Dear colleague,

Three basis functions fix the main and satellite strengths of a $^2\Sigma^+$--$^2\Sigma^+$ band, my model for your $\mathrm{N_2^+}$ first negative spectra from nitrogen plasmas. I assume pure case (b): rotation $\mathbf N$ and spin $s=1/2$ couple through $\gamma\,\mathbf N\cdot\mathbf s$ to $\mathbf J$, and nuclear spin is omitted. Angular momenta are in units of $\hbar$, energies are wavenumbers, phases are Condon--Shortley, and single and double primes mark upper and lower states. The transition dipole lies along the molecular axis $\mathbf n$, leaves the spin untouched, and has a rotation-independent magnitude. In units of its square, the line strength is
\begin{equation}
S(J',J'')=\sum_{M',M'',q}|\langle N'J'M'|n_q|N''J''M''\rangle|^2 .
\end{equation}
Main lines have $\Delta J=\Delta N$; the others are satellites.

Take the lower level $N''=N$, $J''=J=N+1/2$. Its $M=J$ state and the two upper functions with $N'=N+1$ and the same $M$ are
\begin{equation}
|a\rangle=Y_N^N\uparrow,\qquad |b_1\rangle=Y_{N+1}^N\uparrow,\qquad |b_2\rangle=Y_{N+1}^{N+1}\downarrow .
\end{equation}
The spherical harmonics obey $\cos\theta\,Y_N^N=Y_{N+1}^N/\sqrt{2N+3}$, so $n_z|a\rangle=|b_1\rangle/\sqrt{2J+2}$: $b_1$ is bright and $b_2$ dark. The spin--rotation coupling mixes them:
\begin{equation}
H=\frac{\gamma'}{2}\begin{pmatrix}J-\frac12&\sqrt{2J+1}\\ \sqrt{2J+1}&-J-\frac12\end{pmatrix}.
\end{equation}
Its eigenvalues $\gamma'(2J+1)/4$ and $-\gamma'(2J+3)/4$ belong to $J'=J+1$ and $J'=J$, with respective eigenvectors
\begin{equation}
|R\rangle=\frac{\sqrt{2J+1}\,|b_1\rangle+|b_2\rangle}{\sqrt{2J+2}},\qquad
|Q\rangle=\frac{|b_1\rangle-\sqrt{2J+1}\,|b_2\rangle}{\sqrt{2J+2}} .
\end{equation}
The satellite therefore lies $\delta=\gamma'(J+1)$ below the R line, and its strength, which comes from the bright part of $|Q\rangle$, is independent of $\gamma'$.

The squared matrix elements of $n_z$ from $|a\rangle$ are $(2J+1)/(2J+2)^2$ and $1/(2J+2)^2$. By the Wigner--Eckart theorem each equals $S$ times a squared $3j$ symbol, here $1/[(J+1)(2J+3)]$ and $J/[(J+1)(2J+1)]$ respectively. Dividing gives
\begin{equation}\label{eq:strengths}
S_R=\frac{(J+1)^2-\frac14}{J+1},\qquad S_Q=\frac{2J+1}{4J(J+1)} .
\end{equation}
Since $\mathbf n$ is Hermitian, exchanging upper and lower quantum numbers preserves $S$, so
\begin{equation}
S_P(J)=S_R(J-1)=\frac{J^2-\frac14}{J}.
\end{equation}
The unitary operator $2\,\mathbf s\cdot\mathbf n$ commutes with $\mathbf J$ and $\mathbf n$ and reverses parity. It thus interchanges $N=J\mp1/2$, and lower levels with $J=N-1/2$ have the same three strengths. These sum to $2J+1$, so the satellite's share of the strength from one lower level is
\begin{equation}
f=\frac{S_Q}{2J+1}=\frac{1}{4J(J+1)},\qquad \lim_{J\to\infty}4J^2f=1 .
\end{equation}

The general statement, for any spin, is the recoupling theorem for an operator that acts on $\mathbf N$ alone:
\begin{equation}\label{eq:general}
S(J',J'')=(2J'+1)(2J''+1)\begin{Bmatrix}N'&J'&s\\ J''&N''&1\end{Bmatrix}^2 S_0(N',N'').
\end{equation}
Here $S_0$ is the spin-free strength, equal to $N+1$ for our $\Sigma$--$\Sigma$ transition $N\to N+1$. For $s=1/2$ the squared $6j$ symbols are $1/[(2J+1)(2J+2)]$ for the R line and $1/[2J(J+1)(2J+1)^2]$ for the satellite. Inserting them reproduces Eq.~\eqref{eq:strengths} at every $J$.

The table compares the three-function model with Eq.~\eqref{eq:general}; the splittings use an assumed model value $\gamma'$ = 0.02 cm$^{-1}$.

\begin{center}
\begin{tabular}{ccccccc}
$J$ & $S_R$, model & $S_R$, $6j$ & $S_Q$, model & $S_Q$, $6j$ & $f$ (\%) & $\delta$ (cm$^{-1}$)\\
\hline
$1/2$ & 1.333 & 1.333 & 0.667 & 0.667 & 33.3 & 0.03\\
$3/2$ & 2.400 & 2.400 & 0.267 & 0.267 & 6.67 & 0.05\\
$11/2$ & 6.462 & 6.462 & 0.0839 & 0.0839 & 0.699 & 0.13\\
$21/2$ & 11.48 & 11.48 & 0.0455 & 0.0455 & 0.207 & 0.23
\end{tabular}
\end{center}

If you fit with this model, the satellite weakens as it separates from its main line: the splitting grows linearly in $J$, while $S_Q/S_R=1/[J(2J+3)]$, and $f$ is below one per cent from $J=11/2$ onward.

The weakening of the satellite follows from Eq.~\eqref{eq:strengths}, whose two strengths, both independent of $\gamma'$, are plotted as continuous curves in $J$ with a logarithmic strength axis; the points are the tabulated $6j$ values from Eq.~\eqref{eq:general} and fall on the curves. The R line gains strength as the satellite loses it, so the ratio $S_R/S_Q$ grows from 2 at $J=1/2$ to 252 at $J=21/2$.

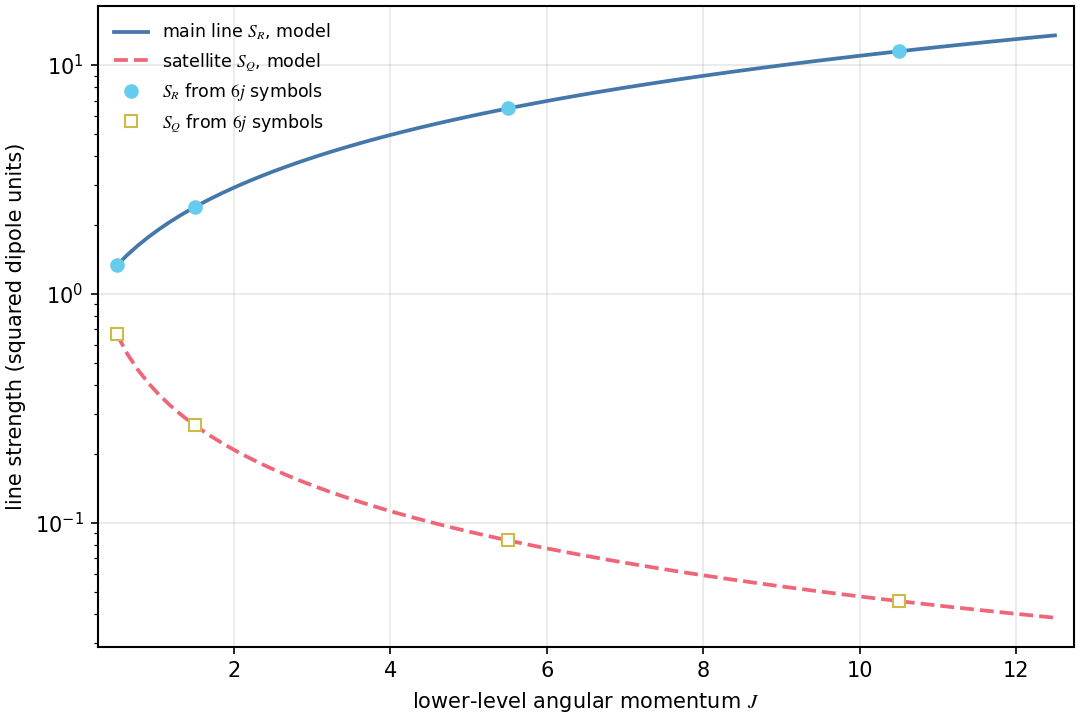

Best regards